Suppression of silicon nuclei by HCl: a two-site model

At each "Predict", commit to an answer before reading on.

1. The model

Silane supplies silicon atoms to an SiO₂ surface at a flux F, and HCl at partial pressure P removes them. A nucleus needs at least two atoms, so with one atom per site the smallest patch that can nucleate has two sites. Divide a surface with N₀ sites per unit area into independent two-site cells. Four random events occur at constant rates:

• An empty site gains an adatom at rate f = F/N₀.
• HCl removes each adatom at rate g = kP^m, with m > 0.
• Each adatom desorbs at rate d, so its total loss rate is r = g + d.
• When both sites are occupied, the two atoms bond at rate w.

A bonded pair counts as a stable nucleus that is neither etched nor split. The critical size i, the size of the largest cluster that is not stable, is therefore 1. The temperature is fixed, k, d and w do not depend on F or P, and F does not depend on P.

Predict: with bonding switched off, what is the probability that both sites are occupied?

Each site then fills and empties independently. Its steady occupancy θ obeys f(1 − θ) = rθ, so

θ = f/u, with u = f + r. (1)

Both sites are occupied with probability θ². If j is the nucleation rate per cell, then j/w → θ² as w → 0.

2. The solution for any bonding rate

Let p₀, p₁ and p₂ be the probabilities that a cell holds zero, one or two unbonded adatoms. To obtain a steady state, count each nucleus as it forms and replace its cell by an empty one. Then j is the inverse of the mean time an empty cell takes to nucleate, and we define the nucleation rate per unit area as J = N₀j/2.

Predict: is j above or below wθ² when w is finite?

The step 0 → 1 has rate 2f, since either site can fill. The steps 1 → 0, 1 → 2 and 2 → 1 have rates r, f and 2r. In the steady state the same net current j crosses each link:

j = 2fp₀ − rp₁ = fp₁ − 2rp₂ = wp₂.

Solving from the right gives

p₂ = j/w,
p₁ = j(w + 2r)/(fw),
p₀ = j[fw + r(w + 2r)]/(2f²w). (2)

The condition p₀ + p₁ + p₂ = 1 fixes j:

1/j = 1/(wθ²) + (3f + r)/(2f²),

or, over a common denominator,

j = wf²/[u² + w(u + 2f)/2]. (3)

The second term in 1/j is positive, so j lies below wθ². That term is what remains of the waiting time as w → ∞: the mean time an empty cell takes to fill both sites for the first time.

3. The power law

Predict: what power of P does equation (3) approach when HCl removal outruns every other rate?

As g → ∞ at fixed f, d and w, the denominator divided by g² tends to 1. The rate approaches

j∞ = w(f/g)², that is, J∞ = (w/2N₀)[F/(kP^m)]². (4)

The power is −2m. Dividing (4) by (3) gives the departure from this law at any pressure:

Q = j∞/j = [1 + (f + d)/g]² + w(g + d + 3f)/(2g²). (5)

Thus Q > 1, and the power law is an upper bound on the rate. To first order in 1/g,

Q − 1 ≈ (2f + 2d + w/2)/g. (6)

For Q to approach 1, HCl removal must dominate arrival and bonding as well as desorption. Differentiating (3) gives the local exponent

ν = −∂ln j/∂ln P = mg(2u + w/2)/[u² + w(u + 2f)/2], (7)

which tends to 2m as g → ∞.

4. Silane and HCl at 800 °C

Take m = 1 and a silane pressure pₛ = 10 Pa. Treat silane as an ideal gas of molecular mass M = 32.12 amu at the surface temperature T = 1073.15 K. If a fraction η of the impinging molecules leaves an adatom on an empty site, the Hertz–Knudsen formula gives

F = ηpₛ/√(2πM k_B T),

where k_B is Boltzmann's constant. The following parameters are assumed, so all results belong to this model surface:

η = 1 × 10⁻⁵
N₀ = 1 × 10¹⁵ cm⁻²
k = 1000 Pa⁻¹ s⁻¹
d = 100 s⁻¹
w = 1000 s⁻¹

They give F = 1.42 × 10¹⁴ cm⁻² s⁻¹ and f = 0.142 s⁻¹. Equation (6) becomes Q − 1 ≈ (0.700 Pa)/P.

Predict: by what factor does J fall when P rises tenfold, and in which part of the table will that factor be closest to the power-law value?

P (Pa) | J (cm⁻² s⁻¹) | J∞ (cm⁻² s⁻¹) | Q | ν
1 | 5.72 × 10⁹ | 1.01 × 10¹⁰ | 1.7605 | 1.534
10 | 9.41 × 10⁷ | 1.01 × 10⁸ | 1.0706 | 1.933
100 | 1.00 × 10⁶ | 1.01 × 10⁶ | 1.0070 | 1.993
1000 | 1.01 × 10⁴ | 1.01 × 10⁴ | 1.0007 | 1.999

The power law gives a factor of 100 per step. The full solution gives 60.8 for the first step and 99.4 for the last, where g is largest.

5. Lines of constant nucleation rate

Predict: if the silane pressure is doubled, how much HCl keeps J unchanged?

At fixed j, equation (3) is a quadratic in u:

u² + wu/2 + wf − wf²/j = 0.

Taking the positive root and using u = f + g + d gives

kP^m = √(w²/16 − wf + wf²/j) − w/4 − f − d, (8)

valid where the right side is real and positive. For j < w and f → ∞,

kP^m/f → √(w/j) − 1.

The ratio P^m/F tends to a constant, so the line approaches P ∝ F^(1/m). For m = 1, doubling the silane calls for twice the HCl in this limit.

Hold J at its value for pₛ = 10 Pa and P = 100 Pa, and compare (8) with simple proportionality through that point:

pₛ (Pa) | P from (8) (Pa) | P ∝ F (Pa)
0.1 | 0.684 | 1
1 | 9.69 | 10
20 | 200.3 | 200
100 | 1003.1 | 1000

The relative departure is largest in the first row, where g has fallen below w.

6. Where the two powers come from

Predict: if bonding is instantaneous, does the exponent stay at 2m?

Rearrange the expression for p₁ in (2):

j = fp₁ × w/(w + 2r).

The first factor is the rate at which a second atom joins a lone one. The second is the probability that the two bond before either is lost. At large g, p₁ approaches 2f/g and this probability approaches w/(2g). HCl therefore acts twice: it makes lone adatoms rare, and it breaks up pairs before they bond.

If w → ∞ is taken first, the probability becomes 1 and (3) reduces to j = 2f²/(3f + r). For g ≫ f and g ≫ d this is 2f²/g. The exponent drops to m, and the lines of constant rate become P ∝ F^(2/m). Dominance of HCl over desorption is thus insufficient by itself to give equation (4).

The full rate J stays close to the instantaneous-bonding limit at low HCl pressure, then bends away to approach the power law (4) from below, as plotted for the model surface of section 4 with m = 1 and pₛ = 10 Pa. Beyond g = d, at P = 0.1 Pa, the instantaneous-bonding curve steepens only to P⁻¹. The full rate approaches P⁻² only well beyond g = w/2, at P = 0.5 Pa, as HCl comes to break up most pairs before they bond.

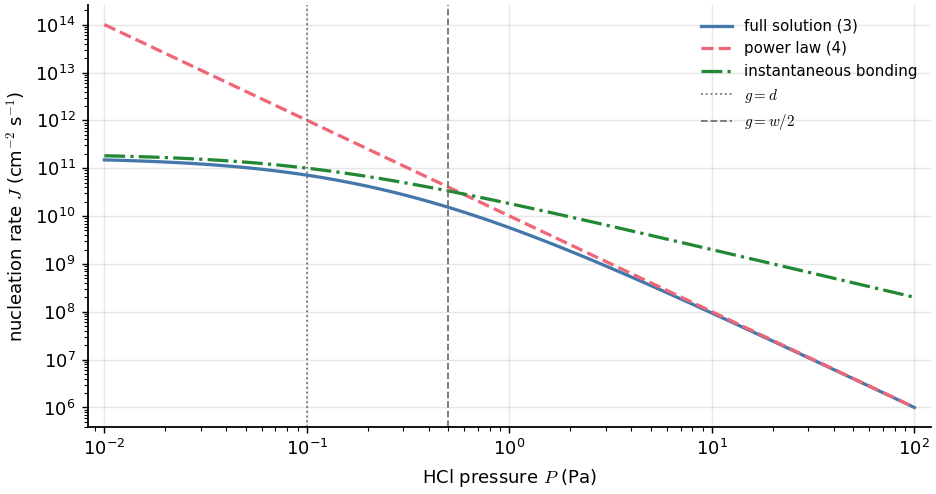

7. Comparison with the general statement

Now take a continuous surface with adatom density n and any critical size i, under these premises:

• Coverage is small, and HCl removal dominates both desorption and loss of adatoms to clusters.
• Clusters up to size i are in equilibrium with the adatoms, so the law of mass action gives a density nᵢ = Cnⁱ of critical clusters.
• Each critical cluster captures an adatom at rate Kn and is then stable.
• C and K do not depend on F or P.

The adatom balance F = kP^m n and the rate J = Kn nᵢ give

n = F/(kP^m), J = KC[F/(kP^m)]^(i+1). (9)

For i = 1, where C = 1, this is equation (4) with K = w/(2N₀). The cell's adatom density, N₀(p₁ + 2p₂)/2, also approaches F/(kP^m) at large g. At P = 100 Pa, equation (9) gives n = 1.42 × 10⁹ cm⁻² and J = 1.01 × 10⁶ cm⁻² s⁻¹, which exceeds the full two-site rate by 0.70 %. In the cell, the premise that K is independent of P corresponds to w ≪ g.

Predict: does a larger critical nucleus change the lines of constant rate?

Enlarge the cell to i + 1 sites that bond at rate w when all are occupied. The independence argument of section 1 gives j/w → θ^(i+1) as w → 0, and θ approaches f/g when g dominates f and d. This reproduces the exponent in (9). For m = 1, doubling P divides the limiting rate by 4 when i = 1 and by 8 when i = 2.

In (9), F and P enter through the single ratio F/P^m, so fixing J fixes that ratio for every i. The critical size sets the steepness of the suppression, J ∝ P^(−m(i+1)), while the lines of constant nucleation rate follow P ∝ F^(1/m).